# Error of the focal-point additivity approximation

## The estimate and its target

**Student:** The focal-point recipe takes a low-level energy in a large basis and adds a high-level correction computed in a small one. That mixes three different calculations. What is the sum supposed to approximate?

**Lecturer:** The fourth calculation, the high level in the large basis. We compare the two under three premises.

1. The Hamiltonian, the nuclear geometry and the choice of correlated electrons are the same in all four calculations.
2. The basis sets belong to one family, labelled by an integer cardinal number $X\ge 2$ that grows with the size of the set. The small set has $X=S$, the large one $X=L>S$.
3. In a given basis both methods start from the same Hartree–Fock determinant, and the energy of each has a finite limit as $X\to\infty$.

The low level is second-order Møller–Plesset perturbation theory, MP2. The high level is CCSD(T), coupled cluster with single and double excitations and a perturbative correction for triples. Each energy is the Hartree–Fock energy plus a correlation energy $E^{\mathrm c}$. By premise 3 the Hartree–Fock part cancels in their difference:

$$\delta(X)=E_{\mathrm{high}}(X)-E_{\mathrm{low}}(X)=E^{\mathrm c}_{\mathrm{high}}(X)-E^{\mathrm c}_{\mathrm{low}}(X). \tag{1}$$

The focal-point estimate is then

$$E_{\mathrm{FP}}(L,S)=E_{\mathrm{low}}(L)+\left[E_{\mathrm{high}}(S)-E_{\mathrm{low}}(S)\right]=E_{\mathrm{low}}(L)+\delta(S). \tag{2}$$

Our sign convention is that an error is the target minus the estimate, so it is the amount that must be added to the estimate.

**Student:** Method and basis are not independent. I would expect the error to be a whole series of cross terms.

**Lecturer:** A single difference contains them. Definition (1), taken at $X=L$, writes the target as $E_{\mathrm{high}}(L)=E_{\mathrm{low}}(L)+\delta(L)$. Subtract (2), and $E_{\mathrm{low}}(L)$ cancels:

$$\varepsilon(L,S)=E_{\mathrm{high}}(L)-E_{\mathrm{FP}}(L,S)=\delta(L)-\delta(S). \tag{3}$$

We expanded nothing and dropped nothing, so (3) is an identity. The error vanishes if and only if the difference between the methods is the same in both bases. A large $\delta$ that is independent of the basis causes no additivity error.

**Student:** Then $\varepsilon=0$ would give me the true energy?

**Lecturer:** That does not follow. Let $E_0$ be the ground-state eigenvalue of the Hamiltonian. Adding and subtracting $E_{\mathrm{high}}(\infty)$ and $E_{\mathrm{high}}(L)$ gives

$$E_0-E_{\mathrm{FP}}=\left[E_0-E_{\mathrm{high}}(\infty)\right]+\left[E_{\mathrm{high}}(\infty)-E_{\mathrm{high}}(L)\right]+\varepsilon .$$

The first bracket is the error of CCSD(T) itself, and the second is its basis error at $L$. Setting $\varepsilon=0$ constrains neither of them.

## When the estimate is an improvement

**Student:** Equation (3) contains $\delta(L)$, which needs the very calculation I am trying to avoid. Why should I prefer the estimate to plain CCSD(T) in the small basis?

**Lecturer:** Define the basis shift of each method, $\Delta_m=E_m(L)-E_m(S)$, where $m$ is high or low. Regrouping the four energies in (3) gives

$$\varepsilon=\Delta_{\mathrm{high}}-\Delta_{\mathrm{low}}.$$

Plain CCSD(T) in the small basis misses the target by $\Delta_{\mathrm{high}}$. If that is nonzero, put $r=\Delta_{\mathrm{low}}/\Delta_{\mathrm{high}}$, so that $\varepsilon=(1-r)\Delta_{\mathrm{high}}$. The estimate is closer to the target when $|1-r|<1$, that is, when

$$0<r<2. \tag{4}$$

The MP2 shift must have the same sign as the CCSD(T) shift and be less than twice as large.

**Student:** At least adding the correction must be better than stopping at MP2 in the large basis.

**Lecturer:** That has a condition too. MP2 in the large basis misses the target by $\delta(L)$. For nonzero $\delta(L)$, equation (3) reads $\varepsilon=[1-\delta(S)/\delta(L)]\,\delta(L)$, and the same argument shows that the correction helps when

$$0<\frac{\delta(S)}{\delta(L)}<2. \tag{5}$$

If $\delta(S)$ has the opposite sign to $\delta(L)$, adding it makes the result worse.

## The inverse-cube law

**Student:** Both conditions still involve the unknown target. How do I get a number for the error?

**Lecturer:** With a fourth premise: for every cardinal number from the smallest one used upward,

$$\delta(X)=\delta_\infty+A\,X^{-3}, \tag{6}$$

where $\delta_\infty$ and $A$ are energies independent of $X$. It is sufficient for this that each correlation energy has the form $E^{\mathrm c}_m(X)=E^{\mathrm c}_m(\infty)+A_mX^{-3}$. Subtraction as in (1) then gives (6) with $A=A_{\mathrm{high}}-A_{\mathrm{low}}$, so any part of the coefficient common to both methods cancels.

Insert (6) into (3). The constant $\delta_\infty$ drops out:

$$\varepsilon(L,S)=A\left(L^{-3}-S^{-3}\right)=-A\,S^{-3}\left[1-(S/L)^3\right]. \tag{7}$$

As $L\to\infty$ at fixed $S$, the bracket tends to one, and the error at the basis limit is

$$\varepsilon(\infty,S)=-A\,S^{-3}. \tag{8}$$

**Student:** That looks wrong. The bracket in (7) grows with $L$, so a better large basis gives me a larger error.

**Lecturer:** A larger additivity error, because the target moves with $L$ while the correction stays at $\delta(S)$. To see what is left out, take the step from $X-1$ to $X$ in (6):

$$\delta(X)-\delta(X-1)=-A\,\frac{3X^2-3X+1}{X^3(X-1)^3}.$$

The fraction is positive, so all steps have the sign of $-A$, and at large $X$ they approach $-3AX^{-4}$. The estimate omits the steps from $X=S+1$ to $X=L$. Their sum telescopes to (7), and to (8) when it runs to infinity. Enlarging $L$ adds omitted steps of the same sign, whereas enlarging $S$ removes the biggest ones.

## Two cardinal numbers

**Student:** I still don't know $A$.

**Lecturer:** Law (6) has two unknowns, so compute $\delta_X=\delta(X)$ and $\delta_Y=\delta(Y)$ at two cardinal numbers $X>Y$. Multiply each equation by the cube of its cardinal number:

$$X^3\delta_X=X^3\delta_\infty+A,\qquad Y^3\delta_Y=Y^3\delta_\infty+A.$$

Subtracting eliminates $A$. Since $X^3-Y^3$ is nonzero, we may divide by it:

$$\delta_\infty=\frac{X^3\delta_X-Y^3\delta_Y}{X^3-Y^3}. \tag{9}$$

Subtracting the unmultiplied equations eliminates $\delta_\infty$ instead and gives $\delta_X-\delta_Y=A(X^{-3}-Y^{-3})$, hence

$$A=-\frac{X^3Y^3\,(\delta_X-\delta_Y)}{X^3-Y^3}. \tag{10}$$

With $S=X$, equation (8) becomes

$$\varepsilon(\infty,X)=\frac{Y^3}{X^3-Y^3}\,(\delta_X-\delta_Y). \tag{11}$$

The right side contains computed quantities alone. Under the four premises, $E_{\mathrm{low}}(\infty)$ plus the value (9) equals $E_{\mathrm{high}}(\infty)$. An error in the MP2 limit enters that sum with weight one.

**Student:** Formula (9) gives one of my data a negative weight. Doesn't that magnify numerical errors?

**Lecturer:** Yes, by a bounded factor. Let the two data be off by $e_X$ and $e_Y$, each at most $\eta$ in magnitude. Because (9) is linear, it shifts by $(X^3e_X-Y^3e_Y)/(X^3-Y^3)$. The triangle inequality bounds the magnitude of this shift by $g\eta$, with

$$g=\frac{X^3+Y^3}{X^3-Y^3}, \tag{12}$$

and the bound is reached for $e_X=-e_Y=\eta$.

**Student:** And two points fit two parameters whether or not the law is true. Suppose it has another term.

**Lecturer:** Then we replace the fourth premise, for example by $\delta(X)=\delta_\infty+AX^{-3}+CX^{-5}$. Identity (3) is unaffected, and the error at the basis limit becomes $-AS^{-3}-CS^{-5}$. Call the right side of (9) $\hat\delta$. Now $X^3\delta_X=X^3\delta_\infty+A+CX^{-2}$, so $A$ still cancels and

$$\hat\delta=\delta_\infty+C\,\frac{X^{-2}-Y^{-2}}{X^3-Y^3}.$$

Use $X^{-2}-Y^{-2}=-(X-Y)(X+Y)/(X^2Y^2)$ and $X^3-Y^3=(X-Y)(X^2+XY+Y^2)$. The residual error is

$$\rho(X,Y)=\delta_\infty-\hat\delta=\frac{C\,(X+Y)}{X^2Y^2\,(X^2+XY+Y^2)}. \tag{13}$$

This has two consequences. First, a third cardinal number provides a test: under (6) all pairs give the same limit, so two pairs that disagree refute (6). Second, extrapolation can do harm when (6) fails. For nonzero $A$ and $C=-AX^2$, the unextrapolated error at $S=X$ vanishes while (13) does not.

## Binding energies

**Student:** All of this concerns one total energy. A binding energy is a difference of three, each with its own error.

**Lecturer:** Take a dimer of rigid monomers, labelled 1 and 2, and define

$$B_m(X)=E_m^{(1)}(X)+E_m^{(2)}(X)-E_m^{(12)}(X),$$

so that a bound dimer has positive $B$. We evaluate all three energies in the full dimer basis, which is the counterpoise convention. Equations (1) to (3) are linear in the energies, so they hold for $B$ with

$$\delta^B=\delta^{(1)}+\delta^{(2)}-\delta^{(12)}.$$

If each of the three terms obeys (6), so does $\delta^B$, with $A^B=A^{(1)}+A^{(2)}-A^{(12)}$. The three errors thus combine with their signs, and whatever part of the dimer coefficient equals the sum of the monomer coefficients cancels. The later formulas carry over with $B$ in place of $E$, and from here on I drop the superscript $B$. A positive error now means that the estimate binds too weakly.

## A model water dimer

**Student:** Show me CCSD(T) minus MP2 for the water dimer, including a case in which the correction hurts.

**Lecturer:** Take a model of a dimer in water vapour used as a process gas. All its parameters are assumed, so the results belong to the model and are not data on water. Let the MP2 binding energy, Hartree–Fock part included, be

$$B_{\mathrm{low}}(X)=B_{\mathrm{low}}(\infty)+aX^{-3},$$

with assumed values $B_{\mathrm{low}}(\infty)$ = 21 kJ/mol and $a$ = −40 kJ/mol. Let the difference between the methods obey (6), with assumed values $\delta_\infty$ = 0.3 kJ/mol and $A$ = −3 kJ/mol. The model then gives these energies, in kJ/mol:

| $X$ | $B_{\mathrm{low}}$ (MP2) | $B_{\mathrm{high}}$ (CCSD(T)) | $\delta$ |
|---|---|---|---|
| 2 | 16.0000 | 15.9250 | -0.0750 |
| 3 | 19.5185 | 19.7074 | 0.1889 |
| 4 | 20.3750 | 20.6281 | 0.2531 |
| $\infty$ | 21.0000 | 21.3000 | 0.3000 |

For $S=3$ and $L=4$, the estimate (2) is 20.5639 kJ/mol. It falls short of the CCSD(T) entry at $X=4$ by 0.0642 kJ/mol, as (7) requires.

For $S=3$ and $L\to\infty$, the estimate is 21.1889 kJ/mol and the error (8) is 0.1111 kJ/mol. Plain CCSD(T) at $X=3$ misses its limit by 1.5926 kJ/mol. The ratio of the basis shifts is $r$ = 0.930, which satisfies (4).

For $S=2$ the correction has the wrong sign and violates (5). The error at the basis limit is 0.3750 kJ/mol, larger than the 0.3000 kJ/mol by which uncorrected MP2 misses the same target.

Compared with plain CCSD(T) in the small basis, the focal-point estimate is better at every $S$, but compared with uncorrected MP2 it is better only from $S=3$ upward. The plot shows the three errors against the model's CCSD(T) limit, with $S$ treated as continuous, $L\to\infty$, $a$ = −40 kJ/mol, $A$ = −3 kJ/mol and $\delta_\infty$ = 0.3 kJ/mol. The two curves fall as $S^{-3}$ and stay a factor of 14.3 apart, and the focal-point curve drops below the MP2 line at $S$ = 2.15, where $\delta(S)$ changes sign and (5) begins to hold.

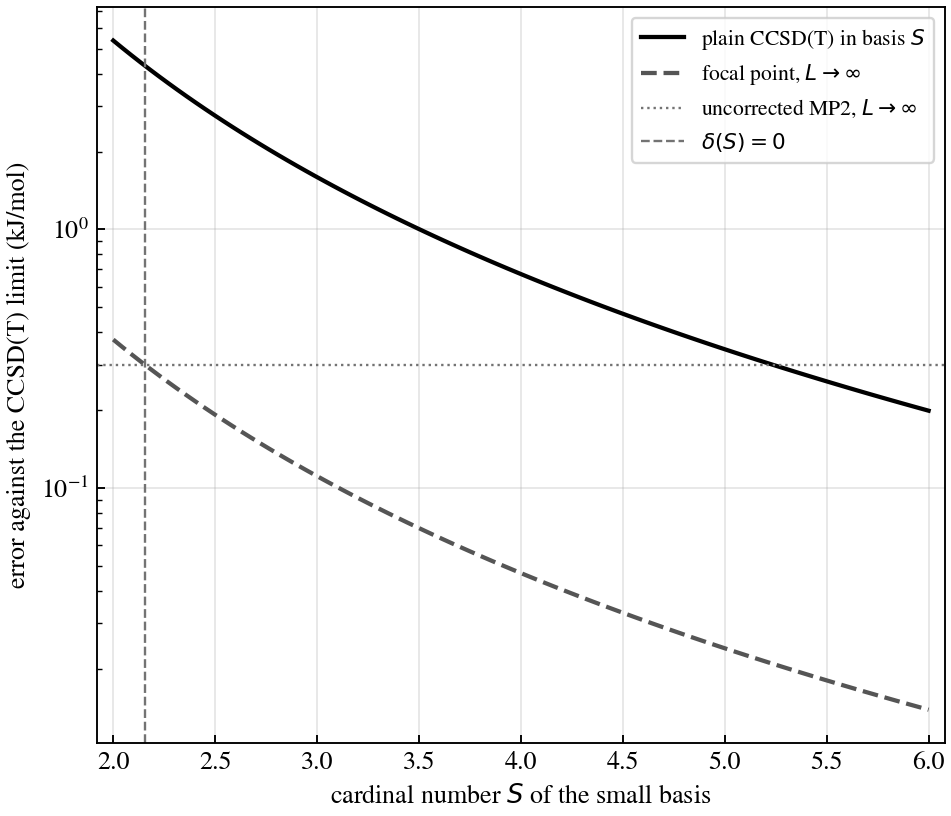

**Student:** Then the row with $X=2$ is useless.

**Lecturer:** It obeys (6), so it still supplies one of the two equations needed for $\delta_\infty$ and $A$. With $X=3$ and $Y=2$, equation (9) gives $\delta_\infty$ = 0.3000 kJ/mol and (10) gives $A$ = −3.00 kJ/mol. The extrapolated binding energy is 21.3000 kJ/mol, the model's CCSD(T) limit. By (12), errors in the two data are magnified by a factor of at most 1.84.

**Student:** You recover the limit because you built the law into the data. Add the extra term.

**Lecturer:** Keep the other parameters and assume $C$ = 2 kJ/mol. The differences at $X=2$, 3 and 4 become -0.0125, 0.1971 and 0.2551 kJ/mol. The pair $(3,2)$ now extrapolates to 0.2854 kJ/mol and the pair $(4,3)$ to 0.2974 kJ/mol, so their disagreement reveals the departure from (6). Their residuals (13) are 0.0146 and 0.0026 kJ/mol. In this model both are smaller than the error of 0.1029 kJ/mol left at the basis limit by the unextrapolated correction with $S=3$.